# Appendix: Lateral spread of a trapped line packet under its own repulsion

## A.1 Model and statement

A dense layer of germanium dots is modelled as an unbounded continuous sheet of zero thickness, with $n(x,t)$ carriers per unit area and a constant effective hopping mobility $\mu$. The carriers are of one sign, and $q$ is the magnitude of their charge. The packet is uniform along $y$, and no carrier enters or leaves the layer. The number of carriers per unit width in the $y$ direction, $N=\int n\,dx$, is therefore constant. Integrals without limits run over the whole $x$ axis.

The sheet lies at $z=0$ in a dielectric of permittivity $\varepsilon=\varepsilon_r\varepsilon_0$, between two earthed conducting planes, gate and channel, at distances $d_1$ and $d_2$. The sign of the potential $V$ is chosen so that $qV$ is the potential energy of a carrier. By Laplace's equation, a density wave $\hat n\cos kx$ produces on side $i$ the potential $\hat V\cos kx\,\sinh[k(d_i-|z|)]/\sinh kd_i$. Gauss's law at the sheet gives

$$q\hat n=\varepsilon k\,(\coth kd_1+\coth kd_2)\,\hat V=C\left[1+\tfrac13k^2d_1d_2+O(k^4)\right]\hat V, \tag{A1}$$

where $C=\varepsilon(1/d_1+1/d_2)$ is the capacitance per unit area. The model keeps the leading term, which is the local relation $V=qn/C$, and leaves out diffusion. The drift velocity is

$$v=-\mu\,\partial_xV=-\gamma\,\partial_xn,\qquad \gamma=\frac{\mu q}{C},$$

and conservation of carriers becomes

$$\partial_tn=-\partial_x(nv)=\gamma\,\partial_x(n\,\partial_xn). \tag{A2}$$

The centroid of the packet stays at rest, because $\frac{d}{dt}\int xn\,dx=\int nv\,dx=-\frac{\gamma}{2}\int\partial_x(n^2)\,dx=0$. It is taken as the origin.

Let $P_a$ denote the parabola of half-width $a$ that holds $N$ carriers:

$$P_a(x)=\frac{3N}{4a}\left(1-\frac{x^2}{a^2}\right)\ \text{ for }|x|<a,\qquad P_a(x)=0\ \text{ elsewhere}. \tag{A3}$$

The result to be derived is that at late times the packet tends to $P_{x_f}$, with half-width and peak density

$$x_f=\left(\frac{9\mu qNt}{2C}\right)^{1/3},\qquad n_0=\frac{3N}{4x_f}=\left(\frac{3CN^2}{32\,\mu q\,t}\right)^{1/3}. \tag{A4}$$

## A.2 First route: scaling symmetry

### The exponent

Given a solution $n$ of (A2) and a number $\lambda>0$, form

$$n_\lambda(x,t)=\lambda\,n(\lambda x,\lambda^bt).$$

The prefactor $\lambda$ keeps $N$ unchanged. On substitution in (A2) the left side acquires the factor $\lambda^{1+b}$ and the right side the factor $\lambda^4$. Thus $n_\lambda$ is again a solution if $b=3$.

At fixed $t$, the function $n_\lambda$ is the actual packet at the later time $\lambda^3t$, with its lengths divided by $\lambda$ and its density multiplied by $\lambda$. Late times therefore correspond to $\lambda\to\infty$. The premise of this route is that $n_\lambda$ converges in that limit to a continuous solution $n_\infty$ of finite extent that holds all $N$ carriers.

Two successive rescalings by $\lambda$ and $\lambda'$ amount to one by $\lambda\lambda'$, so a further rescaling leaves the limit unchanged:

$$n_\infty(x,t)=\lambda\,n_\infty(\lambda x,\lambda^3t)\quad\text{for every }\lambda>0.$$

Choosing $\lambda$ proportional to $t^{-1/3}$ shows that $n_\infty$ is $t^{-1/3}$ times a function of $xt^{-1/3}$. Since $\gamma Nt$ has the dimension of a length cubed, this can be written

$$n_\infty=\frac{N}{L}f(\eta),\qquad \eta=\frac{x}{L},\qquad L=(\gamma Nt)^{1/3},\qquad \int f\,d\eta=1. \tag{A5}$$

### The shape

With $dL/dt=L/(3t)$ and a prime for $d/d\eta$, the two sides of (A2) are

$$\partial_tn_\infty=-\frac{N}{3tL}(\eta f)',\qquad \gamma\,\partial_x(n_\infty\partial_xn_\infty)=\frac{\gamma N^2}{L^4}(ff')'=\frac{N}{tL}(ff')'.$$

Time drops out, leaving $(ff'+\eta f/3)'=0$. The bracket is constant, and the constant is zero because $f$ vanishes outside the packet. Hence

$$f\left(f'+\frac{\eta}{3}\right)=0.$$

On any interval where $f>0$, integration gives

$$f=\frac{\eta_f^2-\eta^2}{6},$$

with a constant $\eta_f>0$. By continuity the interval must end at the zeros $\pm\eta_f$. Every interval of positive density thus contains the origin, so there is a single one.

### The coefficient

The normalisation in (A5) fixes $\eta_f$:

$$1=\int_{-\eta_f}^{\eta_f}\frac{\eta_f^2-\eta^2}{6}\,d\eta=\frac{2\eta_f^3}{9}.$$

The half-width $x_f=\eta_fL$ therefore obeys $x_f^3=9\gamma Nt/2$, and inside the packet

$$n_\infty=\frac{x_f^2-x^2}{6\gamma t}=P_{x_f}(x). \tag{A6}$$

Its value at $x=0$ is $x_f^2/(6\gamma t)=3N/(4x_f)$, which gives (A4).

The slope of (A6) jumps at the edges, so conservation has to be checked there. Inside the packet the velocity is $v=-\gamma\,\partial_xn_\infty=x/(3t)$. At $x=x_f$ this equals $dx_f/dt=x_f/(3t)$, so the edge moves with the outermost carriers. Both the density and the flux $n_\infty v$ fall continuously to zero there. The edges carry no source, and (A2) holds across them in integral form.

## A.3 Second route: energy, virial and carrier ranks

This route follows a packet of general shape from $t=0$. Its premises are that $n$ is continuous, positive inside one bounded interval and zero outside it, and that for $t>0$ it is smooth inside the interval, with bounded slope and with ends that move with the carriers. The boundary terms in the integrations by parts below then vanish.

Define

$$M=\int x^2n\,dx,\qquad W=\int n^2\,dx,\qquad a=\sqrt{5M/N}.$$

The electrostatic energy per unit width is $\frac12\int qnV\,dx=q^2W/(2C)$. The length $a(t)$ measures the spread of the packet, and $a_0$ is its initial value.

### The shape of least energy

Minimise $W$ at fixed $N$ and $M$. With Lagrange multipliers for the two constraints, a stationary profile is a linear combination of $1$ and $x^2$ wherever it is positive. This points to the parabola (A3), for which

$$\int x^2P_a\,dx=\frac{Na^2}{5},\qquad \int P_a^2\,dx=\frac{3N^2}{5a}.$$

By the definition of $a$, the parabola $P_a$ has the same $N$ and $M$ as the actual packet. To prove that it is the minimum, expand

$$W=\int P_a^2\,dx+\int(n-P_a)^2\,dx+2\int P_a\,(n-P_a)\,dx.$$

Let $Q=3N(a^2-x^2)/(4a^3)$ be the same quadratic continued to all $x$. Since $n$ and $P_a$ share $N$ and $M$, the integral $\int Q\,(n-P_a)\,dx$ is zero. Subtracting it from the last integral above gives

$$\int P_a\,(n-P_a)\,dx=\int_{|x|>a}|Q|\,n\,dx\ge0.$$

Therefore

$$W\ge\frac{3N^2}{5a}\left(1+\Delta^2\right),\qquad \Delta^2=\frac{\int(n-P_a)^2\,dx}{\int P_a^2\,dx}, \tag{A7}$$

where $\Delta$ is the relative root-mean-square departure from the parabola.

### The least rate of spreading

Equation (A2) and two integrations by parts give the virial identity

$$\frac{dM}{dt}=2\int xnv\,dx=-\gamma\int x\,\partial_x(n^2)\,dx=\gamma W. \tag{A8}$$

With $a^2=5M/N$ and (A7), this becomes

$$\frac{d(a^3)}{dt}=\frac{15\gamma}{2N}\,aW\ge\frac{9\gamma N}{2}\left(1+\Delta^2\right). \tag{A9}$$

Dropping $\Delta^2$ and integrating gives the lower bound

$$a\ge R,\qquad R(t)=\left(a_0^3+\tfrac92\gamma Nt\right)^{1/3}. \tag{A10}$$

### An upper bound from carrier ranks

Label each carrier by its rank $m=\int_{-\infty}^xn\,dx'$, which lies between $0$ and $N$ and is conserved along the motion. Let $X(m,t)$ be the position of rank $m$. Then $\partial_mX=1/n$ and $\partial_x=n\,\partial_m$, so the drift law reads

$$\partial_tX=-\frac{\gamma}{2}\,\partial_m(n^2). \tag{A11}$$

Compare this with the parabola $P_R$, whose half-width is the lower bound. In it, rank $m$ sits at $Y=R\,\xi(m)$ and sees the density $p$, where

$$\frac{m}{N}=\frac{2+3\xi-\xi^3}{4},\qquad p=\frac{3N}{4R}(1-\xi^2),\qquad -1\le\xi\le1.$$

Differentiation gives $\partial_m(p^2)=-3N\xi/R^2$, while (A10) gives $dR/dt=3\gamma N/(2R^2)$. Hence $\partial_tY=-\frac{\gamma}{2}\partial_m(p^2)$, which has the form of (A11), and $\partial_mY=1/p$.

Introduce the norm $\|X\|^2=(5/N)\int_0^NX^2\,dm$, for which $\|X\|=a$ and $\|Y\|=R$. Subtract the two equations of motion and integrate by parts, using $n=p=0$ at $m=0$ and $m=N$:

$$\begin{aligned}\frac{d}{dt}\|X-Y\|^2&=-\frac{5\gamma}{N}\int_0^N(X-Y)\,\partial_m(n^2-p^2)\,dm\\&=\frac{5\gamma}{N}\int_0^N\left(\frac1n-\frac1p\right)(n^2-p^2)\,dm\\&=-\frac{5\gamma}{N}\int_0^N\frac{(n-p)^2(n+p)}{np}\,dm\le0.\end{aligned}$$

The distance $\|X-Y\|$ thus cannot exceed its initial value, which is called $\delta$. The triangle inequality and (A10) enclose the spread:

$$R\le a\le R+\delta. \tag{A12}$$

Since $a_0$ and $\delta$ are fixed while $R$ grows without bound, the ratio of $a$ to $(9\gamma Nt/2)^{1/3}$ tends to one. This is the half-width $x_f$ of (A4).

### Convergence of the density

From (A2), the energy decreases according to

$$\frac{dW}{dt}=2\int nv\,\partial_xn\,dx=-\frac{2}{\gamma}\int nv^2\,dx.$$

The Cauchy–Schwarz inequality, applied to (A8), gives

$$\left(\frac{\gamma W}{2}\right)^2=\left(\int xnv\,dx\right)^2\le M\int nv^2\,dx=-\frac{\gamma M}{2}\frac{dW}{dt}.$$

With $\gamma W=dM/dt$, this says that $W\sqrt M$, and hence $aW$, does not increase. By the equality in (A9), the slope of $a^3$ does not increase either. Its present value is therefore at most its average since $t=0$:

$$\frac{9\gamma N}{2}\left(1+\Delta^2\right)\le\frac{d(a^3)}{dt}\le\frac{(R+\delta)^3-a_0^3}{t}.$$

Using $R^3-a_0^3=9\gamma Nt/2=x_f^3$ gives

$$\Delta^2\le\frac{(R+\delta)^3-R^3}{x_f^3}. \tag{A13}$$

At late times the right side behaves as $3\delta/x_f$ and tends to zero. Together with $a/x_f\to1$, this proves that the packet tends to $P_{x_f}$ in relative mean square.

For the peak, let $\bar n$ be the mean density in the window $|x|<\theta a$, with $0<\theta\le1$. The mean of $P_a$ there is $(3N/4a)(1-\theta^2/3)$. The Cauchy–Schwarz inequality on the window gives

$$\left|\frac{\bar n}{3N/(4a)}-\left(1-\frac{\theta^2}{3}\right)\right|\le\Delta\sqrt{\frac{8}{15\,\theta}}.$$

Taking $t\to\infty$ and then $\theta\to0$ gives $\bar n/n_0\to1$. The central density falls as $t^{-1/3}$, with the coefficient in (A4).

## A.4 What each route assumes

**Premises in common.** Both routes rest on (A2): a continuous, unbounded layer with constant mobility, a packet uniform along $y$, conserved carriers, a local potential and drift without diffusion. By (A1), the local potential is the limit $k\ell\ll1$, with $\ell=\sqrt{d_1d_2/3}$. For carriers at temperature $T$ that obey the non-degenerate Einstein relation, the omitted diffusion flux is $-(\mu k_BT/q)\,\partial_xn$. Its ratio to the drift flux $-\gamma n\,\partial_xn$ is

$$\frac{n_T}{n},\qquad n_T=\frac{Ck_BT}{q^2}.$$

Leaving it out is thus the premise $n\gg n_T$. On the parabola (A6) the ratio grows towards the edges, and at the centre it grows as $t^{1/3}$.

**The first route** assumes that a rescaled late-time limit exists, is continuous and of finite extent, and retains all the carriers. From this it obtains the exponent, the profile of the limit at every point, its peak and its sharp edge. The initial shape enters through $N$ and the centroid. The approach to the limit is a premise, so this route gives no time scale for it.

**The second route** assumes a packet that occupies one interval and has the smoothness stated in A.3. It assumes neither self-similarity nor the existence of a limit. It proves convergence and bounds the departure at finite times by (A12) and (A13). Its half-width is defined through the second moment, and its peak through a window average. An initially parabolic packet has $\delta=0$ and so remains $P_R$ throughout, which is (A4) with $t$ replaced by $t+2a_0^3/(9\gamma N)$.

**The premises in a model layer.** Take as assumed parameters $\mu=$ 10⁻¹⁷ cm²/(V s), $\varepsilon_r=$ 4, $d_1=$ 5 nm and $d_2=$ 10 nm. The numbers that follow belong to this model. They give $\ell=$ 4.08 nm and, at 300 K, $n_T=$ 1.71 × 10¹¹ cm⁻².

Let the initial packet be a triangle of half-base $w=$ 100 nm and peak density 5 × 10¹² cm⁻², so that $N=$ 5.00 × 10⁷ cm⁻¹ and $a_0=w\sqrt{5/6}=$ 91.3 nm. Equating ranks in the triangle and the parabola gives $X=w[1-(1-\xi)\sqrt{1+\xi/2}]$ for $\xi\ge0$. By symmetry,

$$\delta^2=\frac{15}{2}\int_0^1(X-a_0\xi)^2(1-\xi^2)\,d\xi,$$

and $\delta=$ 4.76 nm. The table lists the limiting half-width, the bounds (A12), the peak of $P_R$ and the ratio of diffusion to drift at that peak.

| $t$ (s) | $x_f$ (nm) | $R$ (nm) | $R+\delta$ (nm) | $P_R(0)$ (cm⁻²) | $n_T/P_R(0)$ |
|---|---|---|---|---|---|
| 10⁶ | 69.7 | 103 | 108 | 3.63 × 10¹² | 0.047 |
| 10⁷ | 150 | 161 | 166 | 2.33 × 10¹² | 0.073 |
| 10⁸ | 324 | 326 | 331 | 1.15 × 10¹² | 0.15 |

At the first time, the spread $a$ of the solution of (A2) exceeds $x_f$ by at least 48 percent. At the last time it exceeds $x_f$ by at most 2.2 percent.

The enclosure (A12) confines the spread $a$ to the narrow strip between $R$ and $R+\delta$, plotted here against time together with $x_f$ of (A4), for the same layer and the triangular packet with $a_0=$ 91.3 nm and $\delta=$ 4.76 nm. Both bounds stay near their initial values until $t$ becomes comparable to $2a_0^3/(9\gamma N)=$ 2.2 × 10⁶ s, the time at which $x_f$ reaches $a_0$. Beyond it they approach the straight line $x_f\propto t^{1/3}$, and the initial width ceases to matter.

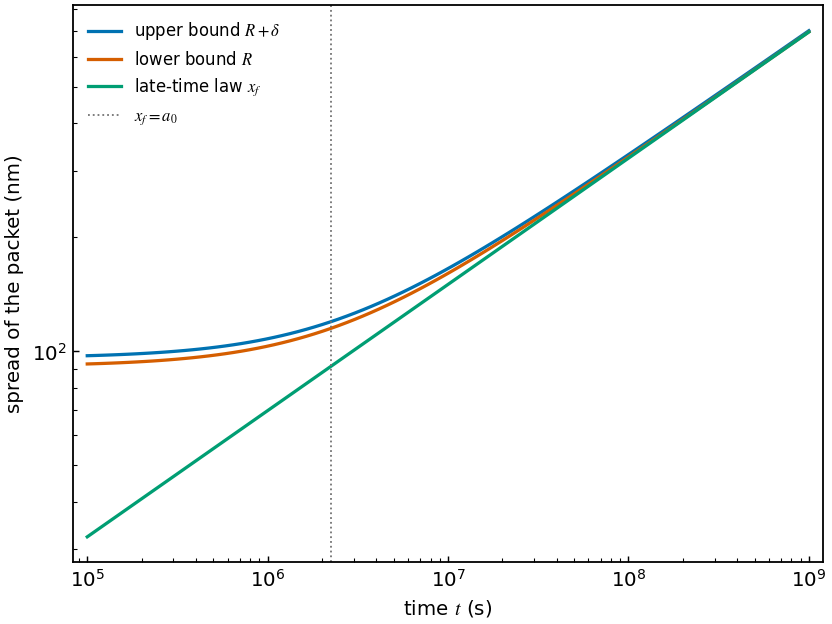

